# Appendix A. Diffusion Monte Carlo of the harmonic oscillator at finite time step

## A.1 Premises

A particle of mass $m$ moves on the real line with the Hamiltonian

$$H=T+V,\qquad T=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2},\qquad V=\tfrac12 m\omega^2x^2 .$$

Its ground state is proportional to $\exp(-m\omega x^2/2\hbar)$ and has the energy $E_0=\hbar\omega/2$. Diffusion Monte Carlo (DMC) is applied to it with an imaginary-time step $\tau>0$, measured in units of time. The algorithm is defined by four premises.

1. **Diffusion.** In one step a walker at $x'$ moves to $x=x'+\sqrt{\hbar\tau/m}\,\xi$, where $\xi$ is an independent standard normal variable. There is no importance sampling, hence no drift, and every move is accepted.
2. **Weighting.** The weight of the walker is then multiplied by $\exp\{-\tau[V(x)+V(x')-2E_T]/2\hbar\}$. If branching is used, it replaces a walker by copies whose expected total weight equals its own.
3. **Reference energy.** The energy $E_T$ is a constant, with no feedback from the population.
4. **Start.** The initial density of weight is non-negative, integrable and square-integrable, and has a positive integral.

All densities and weights below are expectation values over the random numbers. The results hold under these premises for every $\tau>0$, except where a series is given with its own range.

We use the dimensionless coordinate and time step

$$q=\frac{x}{\ell},\qquad \ell=\sqrt{\frac{\hbar}{m\omega}},\qquad \epsilon=\omega\tau ,$$

and the scalar product $\langle f,g\rangle=\int fg\,dq$ of real functions, with norm $\|f\|$. Integrals without limits run over the real line.

## A.2 The kernel and the growth energy

In these variables $\tau V/\hbar=\epsilon q^2/2$, and the displacement of a walker is normally distributed with variance $\epsilon$. Let $f_k(q)$ be the density of weight after $k$ steps. Multiplying the probability density of a move by its weight factor and summing over starting points gives

$$f_{k+1}=e^{\tau E_T/\hbar}\,Kf_k,\qquad (Kf)(q)=\int K(q,q')f(q')\,dq', \tag{A1}$$

with

$$K(q,q')=e^{-\epsilon q^2/4}\;\frac{e^{-(q-q')^2/2\epsilon}}{\sqrt{2\pi\epsilon}}\;e^{-\epsilon q'^2/4}. \tag{A2}$$

The middle factor is the free-particle propagator in imaginary time, so $K$ is the symmetric product $e^{-\tau V/2\hbar}e^{-\tau T/\hbar}e^{-\tau V/2\hbar}$.

The kernel is positive, symmetric in its arguments, and unchanged when both arguments change sign. The operator is bounded. Multiplication by a function between 0 and 1 does not increase the norm, and by Young's inequality neither does convolution with a normalised Gaussian.

The total weight is $W_k=\int f_k\,dq$. The growth energy is defined by its asymptotic rate of change:

$$E_g(\tau)=E_T-\frac{\hbar}{\tau}\lim_{k\to\infty}\ln\frac{W_{k+1}}{W_k}. \tag{A3}$$

Section A.5 shows that this limit exists.

## A.3 Action of the kernel on a Gaussian

Consider the function $\exp(-\sigma q^2/2+\kappa q)$ with $\sigma\ge0$ and real $\kappa$. The first potential factor in (A2) replaces $\sigma$ by

$$B=\sigma+\frac{\epsilon}{2}.$$

The exponent under the integral over $q'$ is rearranged by completing the square:

$$-\frac{(q-q')^2}{2\epsilon}-\frac{Bq'^2}{2}+\kappa q'
=-\frac{1+B\epsilon}{2\epsilon}\left(q'-\frac{q+\epsilon\kappa}{1+B\epsilon}\right)^2+\frac{-Bq^2/2+\kappa q+\epsilon\kappa^2/2}{1+B\epsilon}.$$

The exponential of the first term on the right integrates to $\sqrt{2\pi\epsilon/(1+B\epsilon)}$. Together with the prefactor in (A2) this leaves $(1+B\epsilon)^{-1/2}$. The second potential factor adds $-\epsilon q^2/4$ to the exponent, so that

$$K\,e^{-\sigma q^2/2+\kappa q}=\frac{1}{\sqrt{1+B\epsilon}}\exp\left[-\left(\frac{B}{1+B\epsilon}+\frac{\epsilon}{2}\right)\frac{q^2}{2}+\frac{\kappa q+\epsilon\kappa^2/2}{1+B\epsilon}\right]. \tag{A4}$$

## A.4 The Gaussian eigenfunction

For $\kappa=0$, equation (A4) maps a centred Gaussian to a centred Gaussian. The function $e^{-sq^2/2}$ with $s>0$ is therefore an eigenfunction if its width is reproduced. With $b=s+\epsilon/2$ this condition reads

$$\frac{b}{1+b\epsilon}+\frac{\epsilon}{2}=b-\frac{\epsilon}{2}.$$

Clearing the denominator gives $b=(b-\epsilon)(1+b\epsilon)$. After expanding and dividing by $\epsilon$ this becomes

$$b^2=1+b\epsilon . \tag{A5}$$

The two roots have the product $-1$, and $b>0$ selects

$$b=\frac{\epsilon}{2}+\sqrt{1+\frac{\epsilon^2}{4}},\qquad s=\sqrt{1+\frac{\epsilon^2}{4}} .$$

Introduce $\theta=\operatorname{arcsinh}(\epsilon/2)$, which is positive. Then

$$\epsilon=2\sinh\theta,\qquad s=\cosh\theta,\qquad b=e^{\theta}. \tag{A6}$$

The eigenvalue is the prefactor in (A4), which (A5) reduces to

$$\lambda_0=\frac{1}{\sqrt{1+b\epsilon}}=\frac1b=e^{-\theta}.$$

In the original coordinate the eigenfunction is

$$\boxed{\;\phi_0\propto e^{-ax^2/2},\qquad a=\frac{s}{\ell^2}=\frac{m\omega}{\hbar}\sqrt{1+\frac{\omega^2\tau^2}{4}}\;} \tag{A7}$$

Since $s>1$, it is narrower than the ground state of $H$.

## A.5 The full spectrum and convergence

To show that $\phi_0$ governs the long-time limit, we determine the remaining eigenvalues. The generating function of the Hermite polynomials $H_n$, in the physicists' convention, gives

$$g_t(q)\equiv e^{-sq^2/2+2t\sqrt{s}\,q-t^2}=\sum_{n=0}^{\infty}\frac{t^n}{n!}\,H_n(\sqrt s\,q)\,e^{-sq^2/2}.$$

Apply (A4) with $\sigma=s$ and $\kappa=2t\sqrt s$, so that $1+B\epsilon=b^2$. The quadratic term of the exponent is reproduced, as in Section A.4. The linear term becomes $2(t/b^2)\sqrt s\,q$. By (A6), $2\epsilon s=2\sinh2\theta=b^2-b^{-2}$, so the constant term becomes

$$\frac{2\epsilon s\,t^2}{b^2}-t^2=-\left(\frac{t}{b^2}\right)^2 .$$

The kernel thus rescales the parameter $t$ and multiplies the function by $1/b$:

$$Kg_t=e^{-\theta}\,g_{t\exp(-2\theta)} .$$

The norm of the $n$th term of the series for $g_t$ is proportional to $|t|^n\sqrt{2^n/n!}$, so the series converges in norm. The bounded operator $K$ may therefore be applied term by term. Comparing powers of $t$ yields

$$K\phi_n=\lambda_n\phi_n,\qquad \phi_n\propto H_n(\sqrt s\,q)\,e^{-sq^2/2},\qquad \lambda_n=e^{-(2n+1)\theta}. \tag{A8}$$

The normalised Hermite functions $\phi_n$ form a complete orthonormal set, so (A8) lists all eigenvalues. The largest is $\lambda_0$, and it is non-degenerate.

Expand the initial density as $f_0=\sum_n c_n\phi_n$. Taking $\phi_0$ positive, premise 4 gives $c_0=\langle\phi_0,f_0\rangle>0$.

Let $w(q)$ be an even function whose magnitude is bounded by a polynomial. Then $e^{-\epsilon q^2/4}w$ is bounded and stays bounded under the convolution in (A2). The last Gaussian factor makes $Kw$ square-integrable. Using (A1) and the symmetry of the kernel to move one factor $K$ onto $w$, we obtain for $k\ge1$

$$\int wf_k\,dq=e^{k\tau E_T/\hbar}\sum_{n=0}^{\infty}c_n\lambda_n^{k-1}\langle Kw,\phi_n\rangle .$$

The term $n=0$ of the sum equals $c_0\lambda_0^k\int w\phi_0\,dq$. The terms with odd $n$ vanish because $Kw$ is even. By the Cauchy–Schwarz inequality, the rest is at most $\lambda_2^{k-1}\|Kw\|\,\|f_0\|$ in magnitude. Since $\lambda_2/\lambda_0=e^{-4\theta}$,

$$\int wf_k\,dq=\left(e^{\tau E_T/\hbar}\lambda_0\right)^k\left[c_0\int w\phi_0\,dq+O\!\left(e^{-4k\theta}\right)\right]. \tag{A9}$$

Weighted averages of even functions over the walkers therefore converge to averages over a density proportional to $\phi_0$.

## A.6 The growth energy and its bias

With $w=1$, equation (A9) gives $W_{k+1}/W_k\to e^{\tau E_T/\hbar}\lambda_0$. The reference energy cancels in (A3), which leaves $E_g=-(\hbar/\tau)\ln\lambda_0=\hbar\theta/\tau$, or

$$\boxed{\;E_g(\tau)=\frac{\hbar}{\tau}\operatorname{arcsinh}\frac{\omega\tau}{2}\;} \tag{A10}$$

For $E_T=E_g$ the total weight tends to a finite, non-zero limit. The remainder in (A9) is bounded by a multiple of $\exp(-4E_gk\tau/\hbar)$, which decays in the elapsed imaginary time $k\tau$ with the time constant $\hbar/4E_g$.

The sign and size of the bias follow from an integral representation. Since the derivative of $\operatorname{arcsinh}y$ is $(1+y^2)^{-1/2}$,

$$\frac{E_g}{E_0}=\frac{2}{\epsilon}\operatorname{arcsinh}\frac{\epsilon}{2}=\int_0^1\frac{dv}{\sqrt{1+\epsilon^2v^2/4}} . \tag{A11}$$

For $v>0$ the integrand is less than 1 and decreases with $\epsilon$. Hence $E_g$ lies below $E_0$ and decreases monotonically as the time step grows.

For $z>0$, Taylor's theorem with the Lagrange remainder gives

$$1-\frac z2<(1+z)^{-1/2}<1-\frac z2+\frac{3z^2}{8}.$$

Setting $z=\epsilon^2v^2/4$ and integrating over $v$ bounds the relative bias for every $\epsilon>0$:

$$\frac{\epsilon^2}{24}-\frac{3\epsilon^4}{640}<\frac{E_0-E_g}{E_0}<\frac{\epsilon^2}{24}. \tag{A12}$$

For $\omega\tau<2$ the binomial series of the integrand converges uniformly on the interval of integration, and term-by-term integration gives

$$E_g(\tau)=\frac{\hbar\omega}{2}\left[1-\frac{\omega^2\tau^2}{24}+\frac{3\,\omega^4\tau^4}{640}+O(\omega^6\tau^6)\right]. \tag{A13}$$

By the upper bound in (A12), the bias stays below a chosen tolerance $\Delta$ whenever

$$\tau\le\tau_\Delta=\frac1\omega\sqrt{\frac{24\Delta}{E_0}} . \tag{A14}$$

The series (A13) contains no odd powers of $\tau$, and its quadratic term cancels in the following combination of two time steps:

$$E_R=\frac{4E_g(\tau/2)-E_g(\tau)}{3}=E_0\left[1-\frac{3\,\omega^4\tau^4}{2560}+O(\omega^6\tau^6)\right]. \tag{A15}$$

The quartic coefficient is that of (A13) multiplied by $(4/16-1)/3=-1/4$.

## A.7 Energies measured on the walkers

The same walk defines a family of mixed estimators. Take a trial function $\chi=e^{-\gamma q^2/2}$ with $\gamma\ge0$, which enters the measurement and does not guide the walkers. Since $H=E_0(-d^2/dq^2+q^2)$, its local energy is

$$E_L=\frac{H\chi}{\chi}=E_0\left[\gamma+(1-\gamma^2)q^2\right].$$

Define the mixed estimate as the limit of a ratio of expected sums,

$$E_{\rm mix}=\lim_{k\to\infty}\frac{\int\chi E_Lf_k\,dq}{\int\chi f_k\,dq}.$$

Both $\chi E_L$ and $\chi$ satisfy the conditions placed on $w$ in (A9). The limit is therefore the average of $E_L$ over the Gaussian $\chi\phi_0$, whose variance is $1/(s+\gamma)$:

$$E_{\rm mix}=E_0\,\frac{1+\gamma s}{s+\gamma}=E_0\left[1+\frac{(\gamma-1)(s-1)}{s+\gamma}\right]. \tag{A16}$$

For $\gamma=1$ the trial function is the ground state of $H$, and the bias vanishes at every time step. For $\gamma=0$ the local energy is $V$, and the estimate is the mean potential energy of the walkers:

$$E_V=\frac{E_0}{s}=E_0\left[1-\frac{\epsilon^2}{8}+O(\epsilon^4)\right]. \tag{A17}$$

Its leading bias is three times that of $E_g$. For $\gamma=s$ the trial function is proportional to $\phi_0$, and the estimate is the variational energy of that function:

$$E_{\rm var}=\langle\phi_0,H\phi_0\rangle=E_0\left[1+\frac{(s-1)^2}{2s}\right]=E_0\left[1+\frac{\epsilon^4}{128}+O(\epsilon^6)\right]. \tag{A18}$$

The ratio $E_V/E_0=1/s$ is the minimum of the integrand in (A11), reached at $v=1$. For every $\tau>0$ it follows that

$$E_V<E_g<E_0<E_{\rm var}. \tag{A19}$$

The expectation value of $H$ in $\phi_0$ thus obeys the variational principle, while the growth energy of the same walk lies below $E_0$.

The three energies fan out from $E_0$ as the time step grows, with $E_V$ falling fastest, $E_g$ falling more slowly, and $E_{\rm var}$ rising only at fourth order. The figure shows (A10), (A17) and (A18) in units of $E_0$ against $\epsilon=\omega\tau$, so the curves hold for any mass and frequency. The lower bound $1-\epsilon^2/24$ from (A12) follows $E_g/E_0$ closely at small steps and increasingly overstates the bias at large ones.

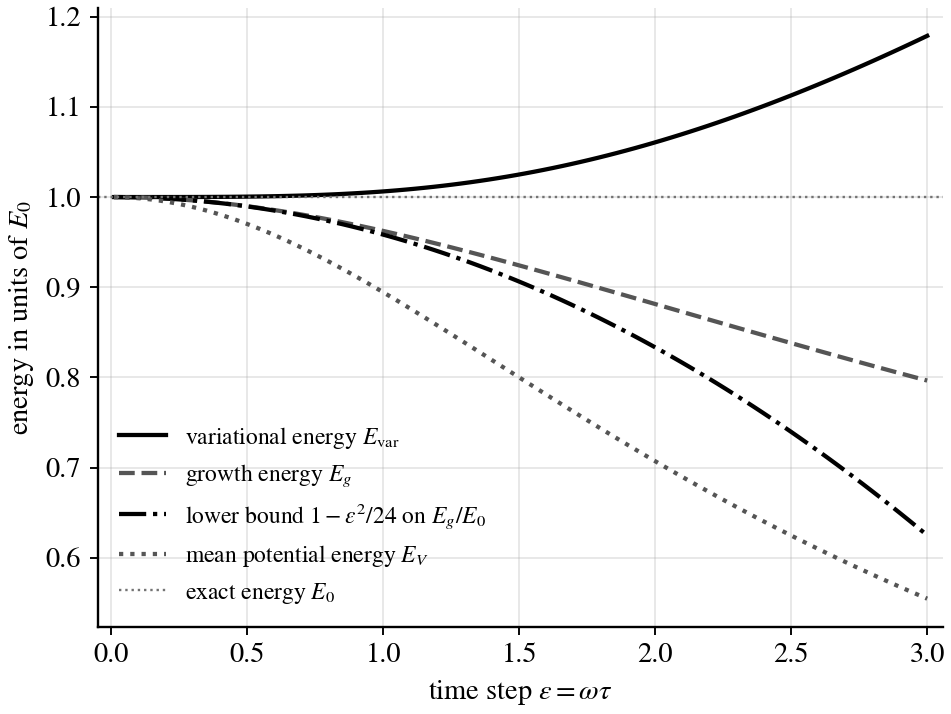

## A.8 Illustration: the optical phonon of diamond

We model one transverse optical mode of diamond as a single harmonic oscillator. Its wavenumber is the compiled value $\tilde\nu=$ 1332 cm⁻¹ (listed in arXiv:cond-mat/0412643, temperature not stated). The angular frequency is $\omega=2\pi c\tilde\nu=$ 0.2509 fs⁻¹, where $c$ is the speed of light, and the zero-point energy is $E_0=$ 82.57 meV.

The coordinate of the model is assumed to be the relative displacement of two carbon atoms, each of mass 12.011 amu. The reduced mass is then $m=$ 6.005 amu, and $\ell=$ 0.0649 Å. This choice sets the lengths and does not enter the energies.

The table evaluates (A7), (A10), (A17) and (A18) for this model, together with the upper bound $E_0\epsilon^2/24$ on the bias from (A12). Energies are in meV.

| $\tau$ (fs) | $\epsilon=\omega\tau$ | $a\ell^2$ | $E_g$ | $E_0-E_g$ | $E_0\epsilon^2/24$ | $E_0-E_V$ | $E_{\rm var}-E_0$ |
|---|---|---|---|---|---|---|---|
| 0.5 | 0.125 | 1.0020 | 82.52 | 0.05405 | 0.05415 | 0.162 | 1.59 × 10⁻⁴ |
| 1 | 0.251 | 1.0078 | 82.36 | 0.2151 | 0.2166 | 0.642 | 0.00252 |
| 2 | 0.502 | 1.0310 | 81.73 | 0.8427 | 0.8664 | 2.48 | 0.0385 |
| 4 | 1.00 | 1.1188 | 79.45 | 3.123 | 3.465 | 8.77 | 0.521 |

Each row satisfies the bounds (A12) and the ordering (A19). At $\tau=$ 2 fs the stationary density has $a=$ 245 Å⁻², compared with $m\omega/\hbar=$ 237 Å⁻² for the ground state of $H$. The leading eigenvalue at this step is $\lambda_0=$ 0.7801, and the bound on the remainder in (A9), for the total weight and for averages of even functions, decays with the time constant $\hbar/4E_g=$ 2.01 fs.

For a tolerance of $\Delta=$ 0.1 meV on the growth energy, (A14) admits time steps up to $\tau_\Delta=$ 0.679 fs. The combination (A15) of the steps 2 fs and 1 fs gives $E_R=$ 82.568 meV. This lies 0.0059 meV below $E_0$, which is less than the bias of 0.054 meV left by a single run at 0.5 fs.